\textbf{Student.} The second-order Douglas--Kroll--Hess term contains products such as $\boldsymbol\sigma\cdot\mathbf p\,V\,g(p^2)\,V\,\boldsymbol\sigma\cdot\mathbf p$. Those need integrals of $\boldsymbol\sigma\cdot\mathbf p\,V$, with a single momentum factor. How can a code avoid them?

\textbf{Lecturer.} By inserting a suitable unity. We use Hartree atomic units, $\hbar=m=e=4\pi\varepsilon_0=1$, and subtract the rest energy $c^2$. The premises are the Dirac Hamiltonian with a scalar, real, multiplicative potential $V$, and an expansion that counts powers of $V$:
\begin{equation}
H=c\,\boldsymbol\alpha\cdot\mathbf p+(\beta-1)c^2+V .
\end{equation}
Define the functions of $p^2$
\begin{equation}
E=c\sqrt{p^2+c^2},\quad A=\sqrt{\frac{E+c^2}{2E}},\quad K=\frac{c}{E+c^2},
\end{equation}
and $R=K\,\boldsymbol\alpha\cdot\mathbf p$. Then $R$ commutes with $E$, $A$ and $K$, it anticommutes with $\beta$, and $R^2=K^2p^2=(E-c^2)/(E+c^2)$.

\textbf{Student.} Why does $U_0=A(1+\beta R)$ decouple the free particle?

\textbf{Lecturer.} Since $(\beta R)^\dagger=-\beta R$ and $(\beta R)^2=-R^2$, we have $U_0U_0^\dagger=A^2(1+K^2p^2)=1$. Let $H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2$. It anticommutes with $\beta R$, so
\begin{equation}
U_0H_0U_0^\dagger=A^2(1+\beta R)^2H_0=A^2(1-K^2p^2+2\beta R)H_0=\frac{\beta H_0}{E}H_0=\beta E .
\end{equation}
The third equality uses $A^2(1-K^2p^2)=c^2/E$ and $A^2K=\frac{c}{2E}$; the last uses $H_0^2=E^2$. For the potential, $\beta RV\beta R=-RVR$ gives
\begin{equation}
U_0VU_0^\dagger=\underbrace{A(V+RVR)A}_{\mathcal E_1}+\underbrace{\beta\,O}_{\mathcal O_1},\qquad O=A[R,V]A .
\end{equation}
Here $\mathcal E_1$ is even (block diagonal) and $\mathcal O_1$ is odd.

\textbf{Student.} So you remove $\mathcal O_1$ with a second unitary operator.

\textbf{Lecturer.} Yes, $U_1=e^{W}$ with $W$ odd, antihermitian and of first order in $V$. Through second order,
\begin{equation}
\begin{aligned}
U_1(\beta E-c^2+\mathcal E_1+\mathcal O_1)U_1^\dagger={}&\beta E-c^2+\mathcal E_1+\mathcal O_1+[W,\beta E]\\
&+[W,\mathcal E_1]+[W,\mathcal O_1]+\tfrac12[W,[W,\beta E]] .
\end{aligned}
\end{equation}
We demand $[W,\beta E]=-\mathcal O_1$. Because $W\beta=-\beta W$, this reads
\begin{equation}
EW+WE=O .
\end{equation}
Let $V'$ solve $EV'+V'E=V$. In the eigenbasis of $p^2$ this means
\begin{equation}
V'_{ij}=\frac{V_{ij}}{E_i+E_j},
\end{equation}
where each $E_i$ includes the rest energy. As $A$ and $R$ commute with $E$, the solution is $W=A[R,V']A$.

\textbf{Student.} There is still an odd second-order term, $[W,\mathcal E_1]$. Won't removing it change the even part?

\textbf{Lecturer.} Not in second order. Its removal needs an odd generator $W_2$ of second order. The commutator of $W_2$ with an even operator is odd, and with the remaining odd term it is of fourth order. The even second-order term is therefore
\begin{equation}
\mathcal E_2=[W,\mathcal O_1]-\tfrac12[W,\mathcal O_1]=\tfrac12[W,\beta O]=-\tfrac12\beta(WO+OW).
\end{equation}
In the upper block $\beta=1$. Both $W$ and $O$ are antihermitian, so $OW=(WO)^\dagger$. Expanding the product,
\begin{equation}
\begin{aligned}
WO=A\big[&RV'R\,A^2V-RV'A^2VR\\
&-V'A^2R^2V+V'A^2RVR\big]A .
\end{aligned}
\end{equation}

\textbf{Student.} In $RV'A^2VR$, the factors $RV'$ and $VR$ each contain a single $\boldsymbol\sigma\cdot\mathbf p$, as in the products I asked about.

\textbf{Lecturer.} Now insert $1=(\boldsymbol\sigma\cdot\mathbf p)(\boldsymbol\sigma\cdot\mathbf p)/p^2$, which is $R\,R\,(K^2p^2)^{-1}$, between $V'$ and $V$:
\begin{equation}
RV'A^2VR=(RV'R)\,A^2(K^2p^2)^{-1}(RVR).
\end{equation}
With h.c.\ denoting the adjoint of the four terms before it, the upper block becomes
\begin{equation}
\label{eq:final}
\begin{aligned}
E_2=\frac{A}{2}\big[&V'A^2K^2p^2V-V'A^2(RVR)-(RV'R)A^2V\\
&+(RV'R)A^2(K^2p^2)^{-1}(RVR)+\text{h.c.}\big]A .
\end{aligned}
\end{equation}

\textbf{Student.} Doesn't $RV'R$ need new integrals?

\textbf{Lecturer.} No. Multiply $EV'+V'E=V$ by $R$ from both sides. Then $RV'R$ obeys the same equation with $RVR$ on the right, so it follows by the same division. Let $\Pi=(\boldsymbol\sigma\cdot\mathbf p)V(\boldsymbol\sigma\cdot\mathbf p)$. In the upper block,
\begin{equation}
(RVR)_{ij}=K_i\Pi_{ij}K_j,\qquad (RV'R)_{ij}=\frac{K_i\Pi_{ij}K_j}{E_i+E_j},
\end{equation}
and $\sigma_k\sigma_l=\delta_{kl}+i\varepsilon_{klm}\sigma_m$ gives
\begin{equation}
\Pi=\mathbf p\cdot V\mathbf p+i\boldsymbol\sigma\cdot(\mathbf pV\times\mathbf p).
\end{equation}
The potential thus enters through the matrices of $V$, $\mathbf p\cdot V\mathbf p$ and $\mathbf pV\times\mathbf p$. The overlap and $p^2$ matrices supply the eigenbasis.

\textbf{Student.} With two basis functions your inserted unity is hardly complete.

\textbf{Lecturer.} Then we state what the matrices represent. Let $\varphi_i$ be the orthonormal eigenfunctions of the $p^2$ matrix, with eigenvalues $p_i^2>0$. Take $\varphi_i$ for the upper components and $\chi_i=\boldsymbol\sigma\cdot\mathbf p\,\varphi_i/p_i$ for the lower ones. The $\chi_i$ are orthonormal because $\langle\varphi_i|p^2|\varphi_j\rangle=p_i^2\delta_{ij}$. The Dirac matrix is
\begin{equation}
D=\begin{pmatrix}V&c\,\pi\\ c\,\pi&\tilde V-2c^2\end{pmatrix},\quad
\pi_{ij}=p_i\delta_{ij},\quad \tilde V_{ij}=\frac{\Pi_{ij}}{p_ip_j}.
\end{equation}
Here $\boldsymbol\alpha\cdot\mathbf p$ becomes the matrix with off-diagonal blocks $\pi$. It is Hermitian and anticommutes with $\beta$, its square is $p_i^2$ in both blocks, and it commutes with functions of $p_i^2$. The matrix of the potential, with diagonal blocks $V$ and $\tilde V$, is Hermitian and commutes with $\beta$. The derivation rests on these properties, so \eqref{eq:final} is the second-order term of this finite matrix, with $V$ in the lower block represented by $\tilde V$.

\textbf{Student.} Show me for hydrogen-like gold.

\textbf{Lecturer.} Take a point nucleus, $V=-Z/r$ with $Z=$ 79, and two normalised s Gaussians with assumed exponents $a_1=$ 1500 and $a_2=$ 10000 in units of $a_0^{-2}$. The energies below belong to this two-function model. For s functions $\mathbf pV\times\mathbf p\,f(r)=-\nabla V\times\nabla f=0$, both gradients being radial. Hence $\Pi$ reduces to $\mathbf p\cdot V\mathbf p$ and the two spins give equal blocks. For exponents $a,b$ with $s=a+b$, radial integration gives
\begin{equation}
\begin{aligned}
S_{ab}&=\left(\frac{2\sqrt{ab}}{s}\right)^{3/2},& (p^2)_{ab}&=\frac{6ab}{s}S_{ab},\\
V_{ab}&=-2Z\sqrt{\frac{s}{\pi}}\,S_{ab},& (\mathbf p\cdot V\mathbf p)_{ab}&=-\frac{8Zab}{\sqrt{\pi s}}\,S_{ab}.
\end{aligned}
\end{equation}
Diagonalising $p^2$ with the metric $S$, and choosing phases so that $V_{12}<0$, we obtain with $c=1/\alpha=$ 137.036, $\alpha$ being the fine-structure constant, in atomic units:

\begin{center}
\begin{tabular}{lccc}
 & first diagonal & off-diagonal & second diagonal\\
\hline
$p^2$ & 4356.55 & zero & 38437.7\\
$E$ & 20843.6 & zero & 32779.0\\
$V$ & −4510.28 & −2622.78 & −12261.6\\
$\tilde V$ & −2968.09 & −234.831 & −8516.42\\
$E_2$ & 26.72 & 32.48 & 39.10
\end{tabular}
\end{center}

\textbf{Student.} How do I know the factor $\tfrac12$ and the sign are right?

\textbf{Lecturer.} Replace $V$ by $\lambda V$ in $D$. Unitary transformations preserve eigenvalues, so the $\lambda^2$ coefficient of the sum of the two upper eigenvalues must equal $\operatorname{tr}E_2$. A symmetric second difference at $\lambda=\pm$0.01 gives 65.82 hartree, and the trace of \eqref{eq:final} is 65.82 hartree.

The first-order matrix is
\begin{equation}
h^{(1)}_{ij}=(E_i-c^2)\delta_{ij}+A_i(V_{ij}+K_i\Pi_{ij}K_j)A_j .
\end{equation}
Its lowest eigenvalue is -3272.9 hartree. That of $h^{(1)}+E_2$ is -3222.5 hartree, and the lowest upper eigenvalue of $D$ is -3222.5 hartree. In this model the second-order term raises the lowest level by 50.4 hartree and reduces the deviation from the Dirac matrix from 50.4 to 0.0075 hartree.

$Z$ is varied in the plot, which shows the absolute deviation of the lowest eigenvalue from that of the Dirac matrix, without and with $E_2$, at the fixed exponents $a_1=$ 1500 and $a_2=$ 10000 in units of $a_0^{-2}$. The second-order curve lies below the first-order one throughout, but it also has a narrow dip close to gold. The very small deviation found at $Z=$ 79 is therefore not typical of the second-order result in this model.

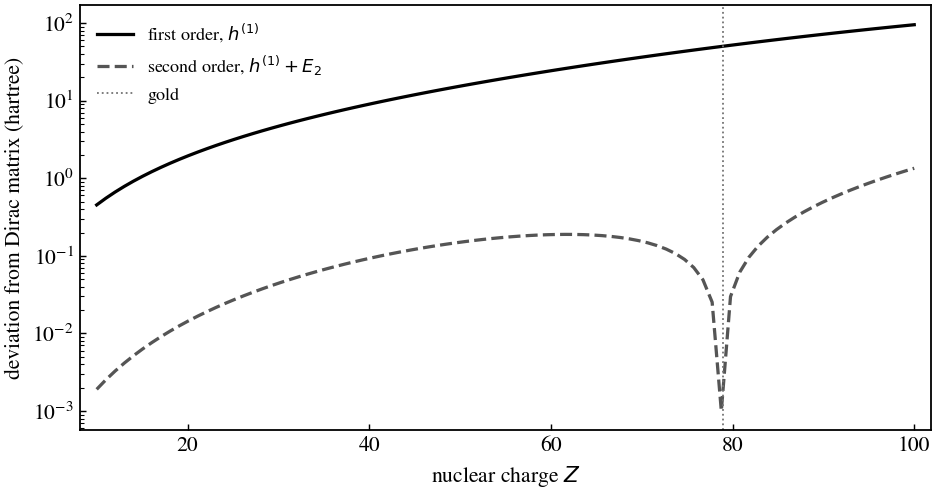

